# Two Coulomb-blockade peaks and a blurred spectral line

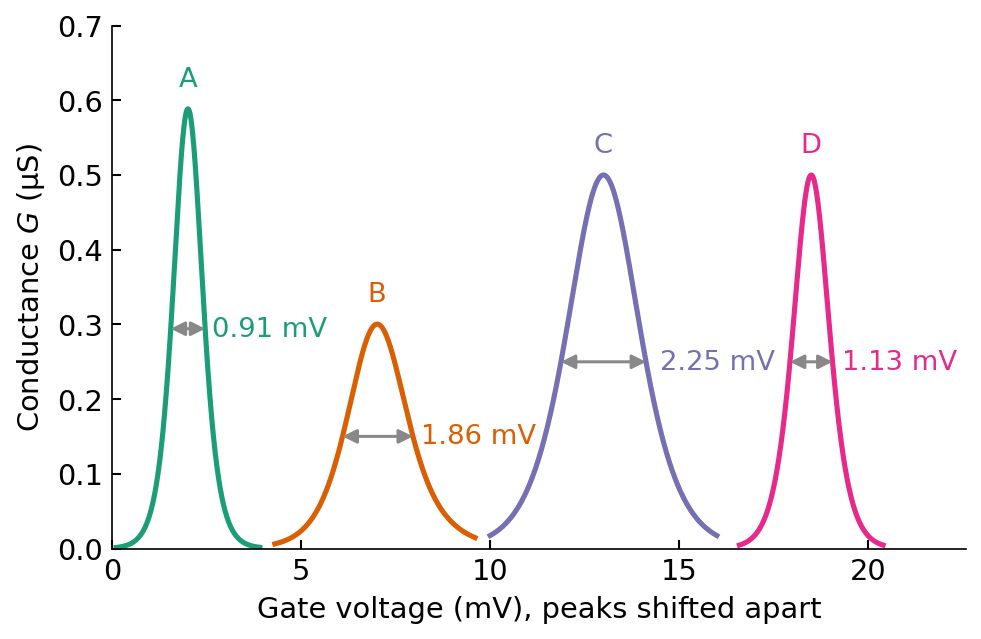

A spectral line much narrower than the spectrometer's resolution is recorded with the width of the instrument. With a coarser instrument of the same throughput, the line becomes broader and lower, but its area stays the same. How much of this carries over to the conductance peaks of a small conductor, swept by a gate voltage between two leads?

**Peak A: the blur.** This is a silicon quantum dot at 0.3 K, calculated for weak tunnelling, with electrons passing through essentially one level. One millivolt on the gate moves the level by 100 µeV, so the marked width is 91 µeV. The level's own lifetime width is only about 1 µeV. The recorded width belongs to the "instrument", the thermally smeared edge of the electron distribution in the leads.

**Peak B: the conserved area.** The same dot is now at 0.6 K. For peaks of nearly the same shape, height times width at half maximum tracks the area. Read the two heights and form this product for A and for B: they agree to about 5%. The dot behaves like the spectral line, with a fixed strength spread over a wider range. The small excess in B comes from higher spin and valley levels, which begin to take part at 0.6 K.

**Peak D: a second smeared edge.** The dot is replaced by an island of normal-conducting aluminium, back at 0.3 K. Its levels are so dense that it has a thermal electron distribution of its own. The energy needed to add an electron can now be shared between lead and island in many ways, so conduction falls off more slowly away from the peak centre. Hence D is wider than A, although the temperature is the same.

**Peak C: where the analogy ends.** Warm the island to 0.6 K and the width doubles, much as it did for the dot. Now compare the top of C with the top of D, and form the product again: it has doubled. Each level still contributes less as the temperature rises, in proportion to $1/T$, but the number of levels within reach grows in proportion to $T$. No single level lies behind this peak. It marks the gate voltage at which two charge states of the island have equal energy, and its area has no fixed value to conserve.

The difference matters when a peak serves as a thermometer. Reading D with the dot's calibration gives

$$0.3\ \text{K}\times\frac{1.13}{0.91}\approx 0.37\ \text{K},$$

and the fitted curve would barely betray the error, because the two line shapes nearly coincide once their widths are matched. A second temperature settles it. If the tunnel couplings stay fixed, a conserved area calls for the dot's calibration, and an area growing in proportion to $T$ for the island's. A conductor whose level spacing is comparable to the thermal energy lies between the two and needs a width factor of its own.